APPENDIX: THE WORST PHASE STEP OF A VOLTAGE-DRIVEN HEATER

1. Premises and conventions

An optical phased array has one thermo-optic phase shifter in front of each emitter. Each heater is driven by its own N-bit voltage source. The following premises hold throughout.

(a) The heater resistance R is constant, so a voltage V dissipates the power P = V²/R.
(b) The steady-state phase shift φ, counted from the unheated state, is proportional to P. The heaters do not influence one another.
(c) The source is linear. Code k runs from 0 to M, with M = 2^N − 1, and delivers V_k = k V_max/M.
(d) The top code gives the full phase range: φ = φ_max at V = V_max.

Premises (a), (b) and (d) combine to

φ(V) = φ_max (V/V_max)².

There are M + 1 codes and therefore M steps between neighbouring codes. The step that starts at code k is written Δ_k = φ_(k+1) − φ_k, with k = 0, 1, …, M − 1. The quantity sought is the largest Δ_k.

In the numerical case N = 6 and φ_max = 2π, that is 360°. The source then has 64 codes and M = 63 steps.

2. A wrong attempt

The argument in this section is wrong, and so is its result. Its lines are numbered W1 to W5 for later reference.

W1. The source is linear, so neighbouring codes differ by the same voltage, V_max/M.

W2. Equal steps in voltage give equal steps in phase.

W3. The M equal phase steps together fill the range φ_max, so each of them is φ_max/M.

W4. Since all steps are equal, the largest is also φ_max/M. For the array this is 5.71°.

W5. A wanted phase lies at most half a step from the nearest code, so no emitter is wrong by more than 2.86°.

Wrong result: largest phase step = φ_max/M.

3. The symptom

The claim can be tested on two codes, without a general derivation. Take the top code, M = 63, and the one below it, 62. The top code gives 360° by premise (d). The code below it delivers the fraction (M − 1)/M of the full voltage, and the phase follows the square of that fraction:

φ_(M−1) = φ_max (M − 1)²/M² = 348.66°.

The gap between the two is 11.34°. This is larger than the 5.71° that W4 gives as the largest step. One pair of codes that exceeds a claimed maximum refutes the claim.

The bottom of the range shows the opposite deviation. Code 1 gives φ_max/M², which is 0.09°, whereas equal steps would require 5.71°.

A test in the middle of the range would have missed the fault. Codes 31 and 32 give 87.17° and 92.88°. Their difference is 5.71°, in agreement with the wrong result. Section 5 shows why.

4. The faulty line

The fault is in W2. Line W1 is correct: it restates premise (c). Line W2 would follow if the phase were proportional to V, but it is proportional to V². The difference of two squares factorises, so

Δ_k = (φ_max/V_max²) (V_(k+1) − V_k) (V_(k+1) + V_k).

The first bracket is the voltage step and is the same for every code. The second bracket is the sum of the two neighbouring voltages, and it grows with the code. Equal voltage steps therefore produce phase steps that grow from the bottom of the range to the top.

Lines W3 to W5 inherit the fault. What survives of W3 is a statement about the mean. The sum of all steps telescopes,

Δ_0 + Δ_1 + … + Δ_(M−1) = φ_M − φ_0 = φ_max,

so φ_max/M is the mean step, whatever the individual steps are. A mean equals the largest member of a set if and only if all members are equal, and here they are not when M > 1.

5. The mended derivation

Insert the voltages of premise (c) into the square law:

φ_k = φ_max k²/M².

Subtract neighbouring phases:

Δ_k = φ_max [(k + 1)² − k²]/M² = φ_max (2k + 1)/M².

This expression increases with k. Its largest value therefore belongs to the largest permitted starting code, k = M − 1, which is the step from code M − 1 to code M:

Δ_max = φ_max (2M − 1)/M².

The worst step lies at the top of the phase range.

Two checks follow from the same formula. First, the sum of the odd numbers 1, 3, …, 2M − 1 is M², so the steps add up to φ_max as they must. Second, for a 1-bit source M = 1 and Δ_max = φ_max: the single step covers the whole range.

The formula also explains the agreement in the middle of the range. The condition Δ_k = φ_max/M reads 2k + 1 = M, hence k = (M − 1)/2. This is an integer because M = 2^N − 1 is odd. One step therefore equals the mean, the steps below it are smaller and those above it are larger.

The plot below shows Δ_k against the starting code for N = 6 and φ_max = 360°, drawn as a continuous line although only whole values of k occur. The line crosses the mean step at k = 31 and reaches almost twice the mean at the last step, k = 62.

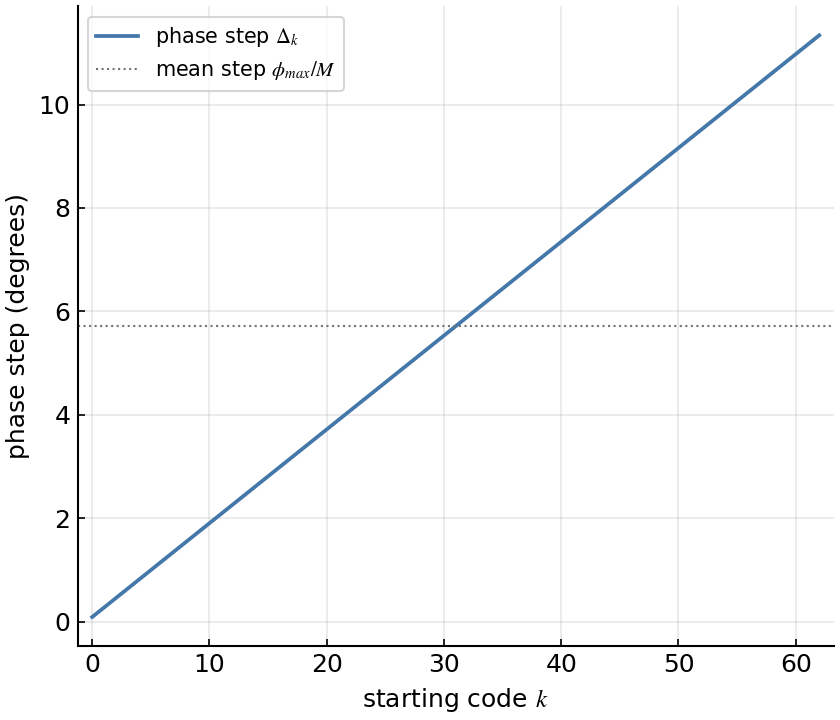

For a form in terms of the number of bits, use M + 1 = 2^N. Since (2M − 1)(M + 1) = 2M² + M − 1,

Δ_max = (2 φ_max/2^N) [1 + (M − 1)/(2M²)].

The second term in the bracket tends to zero as N grows, which leaves Δ_max ≈ 2φ_max/2^N. For N = 6 that term is 0.78 percent. The short form gives 11.25°, against 11.34° from the full expression.

6. The size of the error in the 6-bit array

Worst step. The mended result is 11.34°, the wrong one 5.71°. Their ratio is

Δ_max/(φ_max/M) = 2 − 1/M = 1.984.

The wrong attempt thus understates the worst step by 49.6 percent of its true value.

Worst setting error. A wanted phase in the middle of the top gap is Δ_max/2 away from both neighbouring codes. An emitter can therefore be wrong by 5.67°, where W5 promised at most 2.86°. A calibration table that assigns the nearest code to each wanted phase does not remove this error, because it selects among the same M + 1 phases and adds none.

Share of the range affected. All steps that start at code (M + 1)/2 or above exceed the mean step. They cover the fraction

1 − [(M + 1)/(2M)]²

of the phase range, which is 74.2 percent here. If the wanted phases are spread uniformly over the range, this is also the probability that a wanted phase falls into a gap wider than the wrong attempt allows.

Root-mean-square setting error. Keep the uniform spread of wanted phases and choose the nearest code. A wanted phase falls into gap k with probability Δ_k/φ_max, and within that gap the mean square error is Δ_k²/12. The overall mean square error is the sum of Δ_k³/(12 φ_max) over all gaps. The cubes of the first M odd numbers add up to M²(2M² − 1), so

ε_rms = φ_max √(2M² − 1)/(√12 M²).

This gives 2.33°. Equal steps would give φ_max/(√12 M), or 1.65°. The ratio is √(2 − 1/M²) = 1.414, smaller than the ratio of the worst steps.

Intensity of the main beam. Let L emitters of equal amplitude be set so that, without phase errors, their fields add in phase in the wanted direction. With errors ε_n the intensity in that direction, relative to the error-free value, is

I/I_0 = |(1/L) Σ exp(iε_n)|².

The modulus of the mean is at least its real part, which is the mean of cos ε_n. Every error satisfies |ε_n| ≤ Δ_max/2, and this is below π/2, so each cosine is at least cos(Δ_max/2). Hence

I/I_0 ≥ cos²(Δ_max/2),

and the loss is at most sin²(Δ_max/2). For even L the bound is reached when half the emitters have the error +Δ_max/2 and the other half −Δ_max/2. This happens if every wanted phase lies in the middle of the top gap and the ties are resolved upwards for one half and downwards for the other.

The largest possible loss is therefore 0.976 percent. With the wrong step it would come out as 0.248 percent, too small by a factor of 3.93.

Number of bits. Suppose the array is specified to have no phase step above τ = 6°. The wrong result asks for M ≥ φ_max/τ = 60.0, and a 6-bit source with M = 63 seems to pass. The mended condition is (2M − 1)/M² ≤ s, with s = τ/φ_max < 1. Multiplication by M² turns it into

sM² − 2M + 1 ≥ 0.

The roots of the quadratic are [1 ± √(1 − s)]/s. The smaller one equals 1/[1 + √(1 − s)] and lies below 1. For M ≥ 1 the condition is therefore

M ≥ [1 + √(1 − s)]/s = 119.5.

The 6-bit source fails this condition. A 7-bit source has M = 127 and passes, with a worst step of 5.65°. In this specification the slip costs one bit per emitter.

7. The source for which equal division would hold

Equal phase steps require φ_k = kφ_max/M. Under the square law this means

V_k = V_max √(k/M),

so the voltage levels must follow the square root of the code. Such a source violates premise (c). For the linear source of premise (c), the largest phase step is

Δ_max = φ_max (2M − 1)/M², with M = 2^N − 1,

and it lies between the two highest codes.